# How many program-verify rounds does a whole resistive memory array need?

## Question

I am modelling the write operation of a NiO resistive memory array with 1024 cells. In each round, every cell that has not yet reached its target gets a programming pulse and is then read. A cell that passes this verify step is left alone from then on. In my model each attempt succeeds with probability $p$ = 0.3, independently of all other attempts.

A single cell then needs $1/p$ rounds on average, but the write is not over until the slowest cell has passed. What is the mean number of rounds for the whole array? Setting the expected number of unfinished cells equal to one suggests something logarithmic in the number of cells, but I would like a derivation with proper bounds. And how many rounds should I allow before declaring the write a failure?

## Answer

For $M$ cells, the mean of the number of rounds $N$ obeys

$$
\frac{H_M}{b}<\langle N\rangle<1+\frac{H_M}{b},\qquad b=-\ln(1-p),\qquad H_M=\sum_{k=1}^{M}\frac1k .
$$

The proof writes $\langle N\rangle$ as a sum over a decreasing function, evaluates the integral of that function, and compares the two (sections 1 to 5). The same function then gives the spread of $N$, the position of the mean inside the interval, and the number of rounds to allow for a chosen failure probability.

### 1. Premises and notation

**P1. Rounds.** There are $M\ge1$ cells, all unfinished at the start. A round consists of one programming pulse on every unfinished cell, followed by one verify of each of those cells. It counts as one round however many cells take part. There is no verify before the first pulse, so every cell takes at least one round.

**P2. Passing is final.** A cell that has passed receives no further pulses and does not become unfinished again.

**P3. Independent, identical attempts.** Each attempt passes with the same probability $p$, where $0<p<1$. The outcomes are mutually independent, both between cells and between rounds.

**P4. Stopping rule.** The write ends with the first round after which no cell is unfinished. The number of that round is $N$. No cap is placed on it until section 9.

Angle brackets denote means and $\Pr$ denotes probability. The probability that an attempt fails is $q=1-p$, and $b$ is defined by

$$
q=e^{-b},\qquad b=-\ln(1-p)=p+\frac{p^2}{2}+\frac{p^3}{3}+\dots
$$

Every term of the series is positive, so $b>p>0$. The symbol $\lceil t\rceil$ means the smallest integer that is not less than $t$.

### 2. One cell

Let $K_i$ be the number of the round in which cell $i$ passes. The event $K_i>n$ means that its first $n$ attempts all failed. By P3 the probabilities of these failures multiply:

$$
\Pr(K_i>n)=q^n=e^{-bn},\qquad n=0,1,2,\dots \tag{1}
$$

Subtracting neighbouring values gives the geometric distribution, $\Pr(K_i=n)=q^{n-1}-q^n=p\,q^{n-1}$ for $n\ge1$.

To get means from probabilities such as (1), let $X$ be any random variable with values $0,1,2,\dots$, and let $\mathbf 1[X>n]$ equal 1 when $X>n$ and 0 otherwise. This indicator equals 1 for the $X$ values $n=0,\dots,X-1$, so

$$
X=\sum_{n=0}^{\infty}\mathbf 1[X>n].
$$

The terms are non-negative, so the monotone convergence theorem allows the mean to be taken term by term. The mean of an indicator is the probability of its event, which gives the tail-sum formula

$$
\langle X\rangle=\sum_{n=0}^{\infty}\Pr(X>n). \tag{2}
$$

For one cell, (1) and (2) give a geometric series:

$$
\langle K_i\rangle=\sum_{n=0}^\infty q^n=\frac1{1-q}=\frac1p .
$$

Cell $i$ receives $K_i$ pulses, so the mean number of pulses delivered to the whole array is $M/p$. Adding (1) over the cells shows that the mean number of cells still unfinished after $n$ rounds is $Mq^n$.

### 3. The whole array

By P2 and P4 the write ends when the slowest cell passes:

$$
N=\max(K_1,\dots,K_M).
$$

The event $N\le n$ is the event that $K_i\le n$ for every $i$. Each $K_i$ is determined by the attempts on its own cell, so by P3 the $K_i$ are independent, and

$$
\Pr(N\le n)=\prod_{i=1}^M\Pr(K_i\le n)=(1-q^n)^M. \tag{3}
$$

Define, for real $t\ge0$,

$$
f(t)=1-\left(1-e^{-bt}\right)^M. \tag{4}
$$

At integer arguments $f(n)=\Pr(N>n)$, the probability that the array is unfinished after $n$ rounds. The tail-sum formula then gives

$$
\langle N\rangle=\sum_{n=0}^{\infty}f(n)=\sum_{n=0}^{\infty}\left[1-(1-q^n)^M\right]. \tag{5}
$$

This series converges. Bernoulli's inequality, $(1-x)^M\ge1-Mx$ for $0\le x\le1$, applied with $x=q^n$, gives

$$
0\le f(n)\le Mq^n. \tag{6}
$$

Hence $f(n)\to0$, the write ends with probability one, and the mean is finite. If (5) is cut off after the term $n=L$, the omitted remainder is at most

$$
\sum_{n=L+1}^{\infty}Mq^n=\frac{Mq^{L+1}}{p}. \tag{7}
$$

The series can also be turned into a finite sum. By the binomial theorem,

$$
f(n)=\sum_{k=1}^M(-1)^{k+1}\binom Mk q^{kn},
$$

and summing the geometric series in $n$ for each $k$ yields

$$
\langle N\rangle=\sum_{k=1}^M(-1)^{k+1}\binom Mk\frac1{1-q^k}. \tag{8}
$$

For $M=1$ this returns $1/p$, and for $M=2$ it gives $2/p-1/(1-q^2)$. The bounds will come from (5), whose terms are all positive.

### 4. The integral that goes with the sum

Three properties of $f$ are needed. First, $f(0)=1$. Second, $f(t)\to0$ as $t\to\infty$. Third, $f$ is strictly decreasing, because

$$
g(t)\equiv-f'(t)=Mb\,e^{-bt}\left(1-e^{-bt}\right)^{M-1} \tag{9}
$$

is positive for every $t>0$.

To integrate $f$, substitute $y=1-e^{-bt}$. As $t$ runs from 0 to $\infty$, $y$ runs from 0 to 1, and $dy=b\,e^{-bt}\,dt=b(1-y)\,dt$. Therefore

$$
\int_0^\infty f(t)\,dt=\frac1b\int_0^1\frac{1-y^M}{1-y}\,dy .
$$

The integrand on the right is the finite geometric sum $1+y+\dots+y^{M-1}$. The power $y^{k-1}$ integrates to $1/k$ on this interval, so

$$
\int_0^\infty f(t)\,dt=\frac1b\sum_{k=1}^M\int_0^1y^{k-1}\,dy=\frac1b\sum_{k=1}^M\frac1k=\frac{H_M}{b}. \tag{10}
$$

### 5. The two bounds

Since $f$ is strictly decreasing, $f(n+1)<f(t)<f(n)$ for $n<t<n+1$. Integrating over this interval, which has unit length, gives

$$
f(n+1)<\int_n^{n+1}f(t)\,dt<f(n).
$$

Now add these inequalities for $n=0,1,2,\dots$. All three series converge, and every term satisfies a strict inequality, so the sums do too:

$$
\sum_{n=1}^\infty f(n)<\int_0^\infty f(t)\,dt<\sum_{n=0}^\infty f(n).
$$

By (5), the right-hand sum is $\langle N\rangle$. The left-hand sum is the same series without its first term $f(0)=1$, so it equals $\langle N\rangle-1$. The integral is given by (10). Thus $\langle N\rangle-1<H_M/b<\langle N\rangle$, which rearranges to

$$
\boxed{\;\frac{H_M}{b}<\langle N\rangle<1+\frac{H_M}{b}\;} \tag{11}
$$

Under P1 to P4 this holds for every $M\ge1$ and every $0<p<1$. The interval is one round wide, whatever the size of the array.

The constant 1 in the upper bound cannot be replaced by a smaller one valid for all $p$. To see this, let $p\to1$ at fixed $M$. Then $b\to\infty$ and $H_M/b\to0$, while $\langle N\rangle\ge1$ by P1. Together with (11), this forces $\langle N\rangle-H_M/b\to1$.

### 6. What the harmonic number means, and the spread

Introduce independent continuous variables $T_1,\dots,T_M$, each exponentially distributed with rate $b$, so that $\Pr(T_i>t)=e^{-bt}$. For an integer $n$, the condition $\lceil T_i\rceil>n$ is equivalent to $T_i>n$. Hence

$$
\Pr(\lceil T_i\rceil>n)=e^{-bn}=q^n,
$$

which is the distribution (1). We may therefore represent the cells by $K_i=\lceil T_i\rceil$. This explains why $b$ appears in place of $p$: it is the rate at which a continuous waiting time has to end in order to survive one whole round with probability $1-p$.

Rounding up preserves order, so the largest rounded value is the rounded largest value:

$$
N=\lceil T\rceil,\qquad T=\max(T_1,\dots,T_M). \tag{12}
$$

The argument that gave (3) now gives $\Pr(T>t)=f(t)$ for all real $t\ge0$, so $T$ has the probability density $g(t)$ of (9).

Its moment generating function follows from the substitution of section 4, under which $g\,dt=My^{M-1}dy$ and $e^{sbt}=(1-y)^{-s}$. For $s<1$, Euler's beta integral gives

$$
\left\langle e^{sbT}\right\rangle=M\int_0^1y^{M-1}(1-y)^{-s}\,dy=\frac{M!\,\Gamma(1-s)}{\Gamma(M+1-s)}=\prod_{k=1}^M\frac{k}{k-s}. \tag{13}
$$

The last step uses $\Gamma(z+1)=z\,\Gamma(z)$ a total of $M$ times. An exponential variable $X_k$ of rate $kb$ has

$$
\left\langle e^{sbX_k}\right\rangle=\int_0^\infty kb\,e^{-(k-s)bt}\,dt=\frac{k}{k-s}.
$$

Generating functions of independent variables multiply, and a generating function that is finite around $s=0$ determines the distribution. So $T$ is distributed as a sum of independent exponential waits with rates $Mb,(M-1)b,\dots,b$.

These rates have a direct meaning. The first of $k$ independent waits of rate $b$ exceeds $t$ with probability $e^{-kbt}$, so $kb$ is the rate of the next completion while $k$ cells remain. That stage has mean $1/(kb)$ and variance $1/(kb)^2$. Adding the stages gives

$$
\langle T\rangle=\frac{H_M}{b},\qquad \sigma_T^2=\frac1{b^2}\sum_{k=1}^M\frac1{k^2}. \tag{14}
$$

The term $1/k$ in the harmonic number thus belongs to the stage with $k$ cells left, and the last cell alone contributes $1/b$.

By (12), $N=T+D$, where the rounding increment $D=\lceil T\rceil-T$ lies between 0 and 1. In (11), the lower bound is therefore the mean of $T$, and the extra round in the upper bound is the allowance for $D$.

The same decomposition bounds the standard deviation $\sigma_N$. A variance is no larger than the mean square deviation from any fixed number, so $\sigma_D^2\le\langle(D-\tfrac12)^2\rangle\le\tfrac14$. By the Cauchy–Schwarz inequality, the covariance of $T$ and $D$ has magnitude at most $\sigma_T\sigma_D$. It follows that $(\sigma_T-\sigma_D)^2\le\sigma_N^2\le(\sigma_T+\sigma_D)^2$, and hence

$$
|\sigma_N-\sigma_T|\le\frac12 . \tag{15}
$$

Since $\sum_{k\ge1}k^{-2}=\pi^2/6$, this gives $\sigma_N<\pi/(\sqrt6\,b)+\tfrac12$ for every $M$. At fixed $p$, the spread stays bounded as the array grows.

For a direct evaluation, note that the first $N$ odd numbers add up to $N^2$. The argument that gave (2) then gives

$$
\sigma_N^2=\sum_{n=0}^\infty(2n+1)f(n)-\langle N\rangle^2. \tag{16}
$$

### 7. Where the mean lies inside the interval

Take $M\ge2$ in this section, and define $\delta_M$ as the offset of the mean from the midpoint of (11):

$$
\langle N\rangle=\frac{H_M}{b}+\frac12+\delta_M .
$$

By section 6, $\delta_M=\langle D\rangle-\tfrac12$. Let $u$ be the fractional part of $t$. Between two consecutive integers $\lceil t\rceil-t=1-u$, so

$$
\delta_M=\int_0^\infty\left(\tfrac12-u\right)g(t)\,dt .
$$

To integrate by parts, introduce the periodic function

$$
w(t)=\frac{u(1-u)}2-\frac1{16}.
$$

Between integers its derivative is $\tfrac12-u$. It is continuous at the integers, because it takes the same value at $u=0$ and $u=1$. Since $u(1-u)/2$ ranges from 0 to $1/8$, it also satisfies $|w|\le1/16$.

Integrate by parts on each unit interval and add the results. The boundary terms at the interior integers cancel by continuity. Those at the two ends vanish, because $g(0)=0$ for $M\ge2$ and $g\to0$ at infinity. This leaves

$$
\delta_M=-\int_0^\infty w(t)\,g'(t)\,dt,\qquad|\delta_M|\le\frac1{16}\int_0^\infty|g'(t)|\,dt. \tag{17}
$$

Differentiating (9) gives

$$
g'(t)=Mb^2e^{-bt}\left(1-e^{-bt}\right)^{M-2}\left(Me^{-bt}-1\right).
$$

The last factor changes sign once, from positive to negative. So $g$ has a single maximum, with position and height

$$
t_*=\frac{\ln M}{b},\qquad g(t_*)=b\left(1-\frac1M\right)^{M-1}. \tag{18}
$$

The density rises from zero to this height and falls back to zero, so the integral of $|g'|$ is $2g(t_*)$. Inserting this in (17) gives

$$
\left|\langle N\rangle-\frac{H_M}{b}-\frac12\right|\le\frac b8\left(1-\frac1M\right)^{M-1}\le\frac b{16}. \tag{19}
$$

The second inequality is Bernoulli's again: the reciprocal of $(1-1/M)^{M-1}$ is $[1+1/(M-1)]^{M-1}$, which is at least 2. For $b<8$, the interval given by (19) is narrower than that given by (11).

### 8. Growth with the size of the array

The estimate proposed in the question sets $Mq^n=1$. Its solution is $n=(\ln M)/b$, which by (18) is the position $t_*$ of the peak of the density of $T$.

To compare it with the mean, consider $H_M-\ln M$. When $M$ increases by one, this quantity changes by

$$
\frac1{M+1}-\int_M^{M+1}\frac{dx}{x}<0 .
$$

It therefore decreases towards its limit, which is Euler's constant $\gamma$ = 0.5772. So $H_M>\ln M+\gamma$, and (11) gives

$$
\langle N\rangle>\frac{\ln M+\gamma}{b}=t_*+\frac\gamma b. \tag{20}
$$

The estimate $t_*$ falls short of the mean by more than $\gamma/b$ rounds. It does have the right leading growth. The decreasing sequence $H_M-\ln M$ starts at 1, so $H_M\le1+\ln M$. The shortfall is then less than $1+1/b$, and $\langle N\rangle/t_*\to1$ as $M\to\infty$ at fixed $p$.

The cost of doubling the array follows from $H_{2M}-H_M=\sum_{k=M+1}^{2M}1/k$. This is the lower rectangle sum for the integral of $1/x$ from $M$ to $2M$, which equals $\ln2$. The upper rectangle sum exceeds the lower one by $1/M-1/(2M)=1/(2M)$. Hence

$$
\ln2-\frac1{2M}<H_{2M}-H_M<\ln2 .
$$

Doubling $M$ thus moves both ends of (11) up by an amount that tends to $(\ln2)/b$, whereas it doubles the mean number of pulses $M/p$.

### 9. How many rounds to allow

Suppose the write is stopped after at most $n$ rounds and counts as failed if any cell is then unfinished. The first $n$ rounds are unaffected by this cap, so the failure probability is $\Pr(N>n)=f(n)$.

Let $\varepsilon$, with $0<\varepsilon<1$, be the largest acceptable failure probability. By (3), the requirement $f(n)\le\varepsilon$ is equivalent to

$$
(1-q^n)^M\ge1-\varepsilon,\qquad\text{that is,}\qquad e^{-bn}\le1-(1-\varepsilon)^{1/M}.
$$

Taking logarithms and dividing by $-b$ reverses the inequality. The smallest sufficient cap is therefore

$$
n_\varepsilon=\left\lceil-\frac1b\ln\left[1-(1-\varepsilon)^{1/M}\right]\right\rceil. \tag{21}
$$

A simpler sufficient condition comes from (6). The failure probability is at most $\varepsilon$ whenever $Mq^n\le\varepsilon$, that is, whenever

$$
n\ge\frac{\ln(M/\varepsilon)}{b}. \tag{22}
$$

In this condition a tenfold larger array and a tenfold smaller failure probability have the same cost, $(\ln10)/b$ rounds.

### 10. The role of independence between cells

Equation (3) used the independence of different cells. Suppose that this part of P3 is dropped, while each cell on its own still obeys (1). The probability of a union of events is at most the sum of their probabilities, so

$$
\Pr(N>n)\le\min\left(1,Me^{-bn}\right).
$$

Condition (22) therefore remains sufficient. The right-hand side, taken as a function of a real variable, is non-increasing and starts at 1. As in section 5, its sum is at most 1 plus its integral. It equals 1 up to $t_*$, and its exponential tail beyond $t_*$ has area $1/b$. Also $N\ge K_1$, so

$$
\frac1p\le\langle N\rangle\le1+\frac{1+\ln M}{b} \tag{23}
$$

for any dependence between the cells.

The lower end is reached when all cells share the same outcome in every round, for then $N=K_1$. Since $H_M$ grows without limit, the lower bound in (11) cannot be kept for arbitrary dependence. The upper bound in (23) exceeds that in (11) by $(1+\ln M-H_M)/b$, which is less than $(1-\gamma)/b$.

### 11. Numerical illustration: the NiO array

Take $M$ = 1024 and $p$ = 0.3, with P1 to P4 in force. The results are those of this model with the given pass probability, and no material constant of NiO enters them. The two ingredients of (11) are

- $b=-\ln(1-p)$ = 0.35667,
- $H_M$ = 7.5092.

**The mean.** The bounds (11) are

> 21.05 < $\langle N\rangle$ < 22.05.

Equation (19) narrows this to the midpoint 21.553, with an error of at most 0.016 rounds. As a check, summing (5) directly up to $L$ = 100 gives $\langle N\rangle$ = 21.553, with a remainder that by (7) is at most 7.7 × 10⁻¹³.

The estimate from $Mq^n=1$ is $t_*$ = 19.43, below the lower bound. Using $p$ in place of $b$ would give $H_M/p$ = 25.03, above the upper bound.

The number of cells $M$ is varied in the figure on a logarithmic axis, at fixed $p$ = 0.3, with the array of 1024 cells marked. The mean from (5) stays between the two bounds (11) throughout, and at large $M$ it gains $(\ln 2)/b$ = 1.94 rounds for each doubling of the array. The estimate $t_*$ always lies below the lower bound, whereas $H_M/p$ crosses the upper bound and moves further away from it as the array grows.

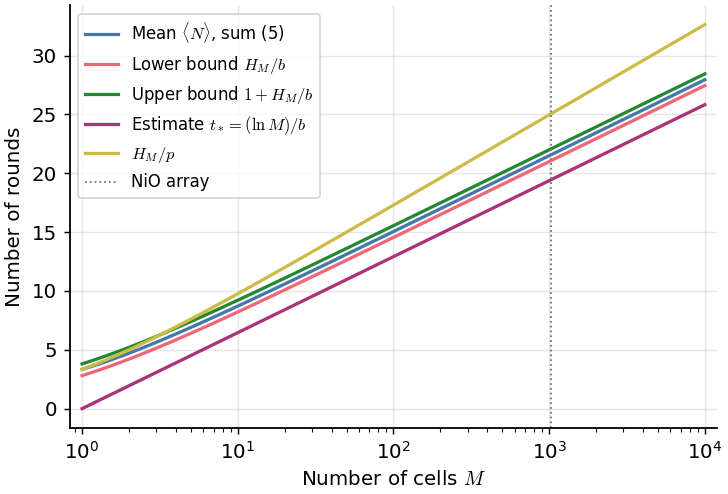

A single cell needs on average $1/p$ = 3.33 rounds, so the array needs 6.47 times as many as one cell. The mean number of pulses in the whole write is $M/p$ = 3413.

**The spread.** Equation (14) gives $\sigma_T$ = 3.595. The direct sum (16), with the same cutoff, gives $\sigma_N$ = 3.606 rounds, in agreement with (15). The progress of the write follows from (1) and (4):

| Rounds completed, $n$ | Mean number of unfinished cells, $Mq^n$ | Probability that the array is unfinished, $f(n)$ |
|---|---|---|
| 15 | 4.86 | 0.992 |
| 20 | 0.817 | 0.558 |
| 22 | 0.400 | 0.330 |
| 25 | 0.137 | 0.128 |
| 30 | 0.0231 | 0.0228 |
| 35 | 0.00388 | 0.00387 |

**The cap.** A cap equal to the mean rounded up, 22 rounds, would leave 33 percent of the writes unfinished. For a target failure probability $\varepsilon$ = 0.001, equation (21) gives $n_\varepsilon$ = 39. The simpler condition (22) asks for $n\ge$ 38.8 and so leads to the same integer.

The array thus finishes in 21.6 rounds on average, and allowing it 39 rounds brings the probability of a failed write down to 9.3 × 10⁻⁴.